\section*{Appendix: The weak-coupling assumption in the projected exchange between two exchange-only qubits}

\subsection*{Model and projected coupling}

Six electrons occupy six dots in a row, one per dot, each in a single orbital and valley state. Dots 1, 2, 3 form qubit $a$ and dots 4, 5, 6 form qubit $b$. Spin operators are dimensionless, and a positive exchange constant favours the singlet. With equal exchange $J_0>0$ on the bonds inside each qubit and $J$ on the bond that joins them,
\begin{equation}
H=H_a+H_b+V,\qquad V=J\,\mathbf S_3\cdot\mathbf S_4,
\end{equation}
\begin{equation}
H_a=J_0(\mathbf S_1\cdot\mathbf S_2+\mathbf S_2\cdot\mathbf S_3),\qquad
H_b=J_0(\mathbf S_4\cdot\mathbf S_5+\mathbf S_5\cdot\mathbf S_6).
\end{equation}
Let $\mathbf S_a$ and $\mathbf S_b$ be the total spins of the triples, $P$ the projector onto total spin $1/2$ in a triple, and $Q=1-P$ the projector onto total spin $3/2$.

The operator $\mathbf S_3$ conserves the spin of the pair 12. If that pair is a singlet, $\mathbf S_3=\mathbf S_a$. If it is a triplet, the projection theorem gives the factor
\begin{equation}
\frac{\langle\mathbf S_3\cdot\mathbf S_a\rangle}{3/4}
=\frac{3/4+3/4-2}{2\,(3/4)}=-\frac13 .
\end{equation}
Both cases are contained in $P\mathbf S_3P=A_3\mathbf S_aP$ with $A_3=(1+2Z_{12})/3$, where $Z_{12}$ is $+1$ for a pair singlet and $-1$ for a pair triplet. The mirror image holds for spin 4 and the pair 56, so projecting both triples gives
\begin{equation}
V_P=J A_3A_4\,\mathbf S_a\cdot\mathbf S_b,\qquad A_4=\frac{1+2Z_{56}}{3}.
\label{eq:proj}
\end{equation}

\subsection*{Where the assumption enters}

Equation~(\ref{eq:proj}) follows from $V$ by deleting every matrix element that takes a triple from spin $1/2$ to spin $3/2$. This is the assumption that $J$ is weak compared with the energies separating these sectors. Those energies follow from $H_a=J_0\,\mathbf S_2\cdot(\mathbf S_1+\mathbf S_3)$. The lower doublet $g$ has energy $-J_0$, the upper doublet $e$ has energy $0$, and the quartet has energy $J_0/2$. The quartet therefore lies $\Delta_g=3J_0/2$ above $g$ and $\Delta_e=J_0/2$ above $e$.

A uniform Zeeman term with the same $g$-factor in all dots commutes with $H$. It shifts all states of one total $S_z$ equally and leaves the couplings derived below unchanged.

\subsection*{The deleted matrix elements}

The quartet contains the pair 12 as a triplet, so a doublet level $n$ reaches it through its pair-triplet weight $p_n$ alone. By reflection symmetry $\langle\mathbf S_1\cdot\mathbf S_2\rangle_n=E_n/(2J_0)$, and this average also equals $p_n-3/4$. Hence
\begin{equation}
p_g=\frac14,\qquad p_e=\frac34 .
\end{equation}
The matrix elements $A_{nm}$ of $A_3$ between the levels follow from $A_{nn}=1-4p_n/3$ and $(A^2)_{nn}=1-8p_n/9$:
\begin{equation}
A_{gg}=\frac23,\qquad A_{ee}=0,\qquad |A_{ge}|^2=\frac79-\frac49=\frac13 .
\end{equation}

For Cartesian components $\alpha,\beta$, the spin-$1/2$ product rule is $S_3^\alpha S_3^\beta=\delta_{\alpha\beta}/4+(i/2)\epsilon_{\alpha\beta\gamma}S_3^\gamma$. In the pair-triplet doublet $\mathbf S_3$ projects to $-\mathbf S_a/3$. Subtracting the part that passes through the doublet leaves the part that passes through the quartet:
\begin{align}
T_a^{\alpha\beta}
&=\frac{\delta_{\alpha\beta}}4-\frac i6\epsilon_{\alpha\beta\gamma}S_a^\gamma
-\frac19\left(\frac{\delta_{\alpha\beta}}4+\frac i2\epsilon_{\alpha\beta\gamma}S_a^\gamma\right)\nonumber\\
&=\frac29\left(\delta_{\alpha\beta}-i\epsilon_{\alpha\beta\gamma}S_a^\gamma\right).
\end{align}
Within level $n$, the product $S_3^\alpha QS_3^\beta$ is thus $p_nT_a^{\alpha\beta}$. The same form holds for qubit $b$.

\subsection*{First correction}

Take both qubits in the same level $n$. Second-order perturbation theory contributes $-V|m\rangle\langle m|V/(E_m-2E_n)$ for each intermediate state $m$. The sum separates into states with both triples in doublets, which $V_P$ retains, and states with at least one quartet, which it lacks. The latter give the correction.

If one triple is in its quartet, the required contraction is
\begin{equation}
\sum_{\alpha\beta}T_a^{\alpha\beta}S_b^\alpha S_b^\beta
=\frac29\left(\frac34+\mathbf S_a\cdot\mathbf S_b\right).
\end{equation}
It vanishes for total spin zero, as it must, because spins $3/2$ and $1/2$ cannot combine to zero. If both triples are in quartets,
\begin{equation}
\sum_{\alpha\beta}T_a^{\alpha\beta}T_b^{\alpha\beta}
=\frac4{81}\left(3-2\,\mathbf S_a\cdot\mathbf S_b\right).
\end{equation}
Either triple can be the single one excited, which doubles the first contribution. Apart from a constant, the correction is $\delta J_n\,\mathbf S_a\cdot\mathbf S_b$ with
\begin{equation}
\delta J_n=-J^2\left[\frac{4p_n}{9}\sum_{m=g,e}
\frac{|A_{nm}|^2}{\Delta_n+E_m-E_n}-\frac{4p_n^2}{81\,\Delta_n}\right].
\label{eq:correction}
\end{equation}
Inserting the levels gives
\begin{equation}
\delta J_g=-\frac{37}{810}\frac{J^2}{J_0},\qquad
\delta J_e=+\frac5{18}\frac{J^2}{J_0}.
\label{eq:result}
\end{equation}
The positive sign for $e$ arises partly from intermediate states with one triple in the quartet and the other in $g$. Their energy is $J_0/2$ below that of two qubits in $e$.

\subsection*{Comparison with the retained terms}

To first order, $V_P$ gives the couplings $JA_{gg}^2=4J/9$ and $JA_{ee}^2=0$. Its own second-order terms come from virtual changes of qubit level. With $(\mathbf S_a\cdot\mathbf S_b)^2=3/16-\mathbf S_a\cdot\mathbf S_b/2$, they are
\begin{align}
\delta J_g^{P}&=\frac{J^2}{2J_0}\left(2\cdot\frac49\cdot\frac13+\frac1{18}\right)
=\frac{19}{108}\frac{J^2}{J_0},\\
\delta J_e^{P}&=-\frac1{36}\frac{J^2}{J_0}.
\end{align}
For two qubits in $e$ the full second-order coupling is therefore $J^2/(4J_0)$, whereas the projected Hamiltonian gives $-J^2/(36J_0)$. Deleting the quartets reverses the sign of this coupling.

\subsection*{Size for two linear Si/SiGe qubits}

For the two resonant-exchange qubits joined end to end, assume $J_0=$ 4 $\mu$eV and $J=$ 0.200 $\mu$eV, so that $J/J_0=$ 0.0500. The following values belong to this model.

\begin{center}
\begin{tabular}{lrr}
Coefficient of $\mathbf S_a\cdot\mathbf S_b$ (neV) & both in $g$ & both in $e$\\
\hline
Projected, first order & 88.9 & 0\\
Projected, second order & 1.76 & −0.278\\
Correction from quartets & −0.457 & 2.78
\end{tabular}
\end{center}

In the lower level the quartets reduce the first-order coupling by the fraction $37J/(360J_0)$, which is 0.514 percent. In the upper level no such fraction exists, because the first-order coupling vanishes.

The coefficient of $\mathbf S_a\cdot\mathbf S_b$ equals the triplet energy minus the singlet energy. This allows a check beyond second order by diagonalising the six-spin Hamiltonian and its projected counterpart at the same parameters. The six-spin splitting minus the projected one is −0.475 neV for two qubits in $g$ and 2.74 neV for two qubits in $e$. In the latter case the splitting itself is 2.47 neV for six spins and −0.275 neV after projection, which confirms the reversed sign.

The six-spin splitting for two qubits in $e$ rises above zero as $J$ grows, while the projected one falls below it. Both are plotted against $J/J_0$ from the diagonalisations, with $J_0$ held at 4 $\mu$eV.

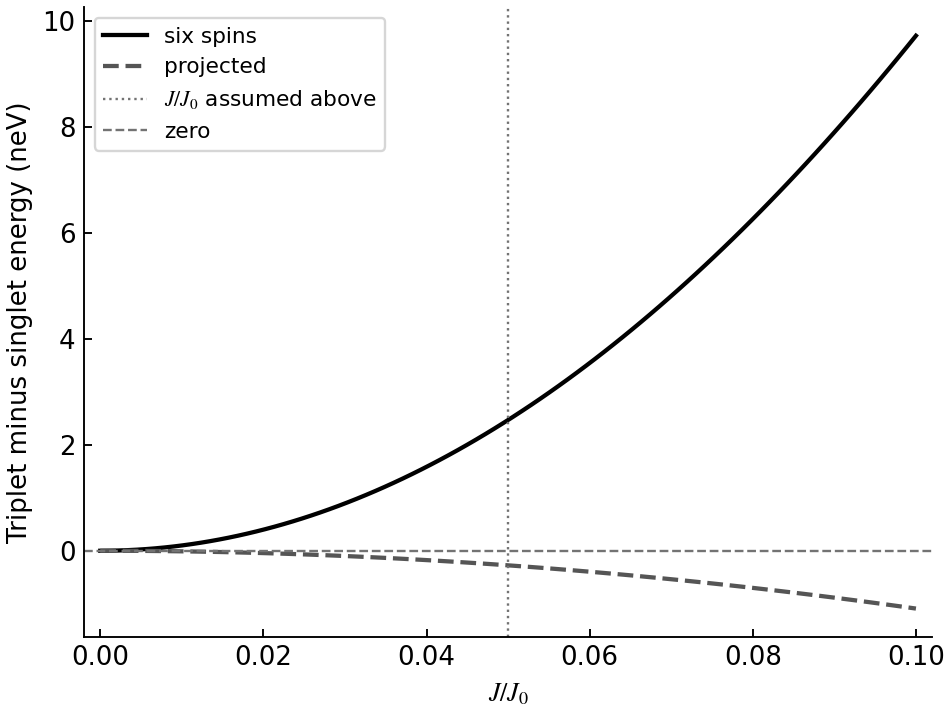

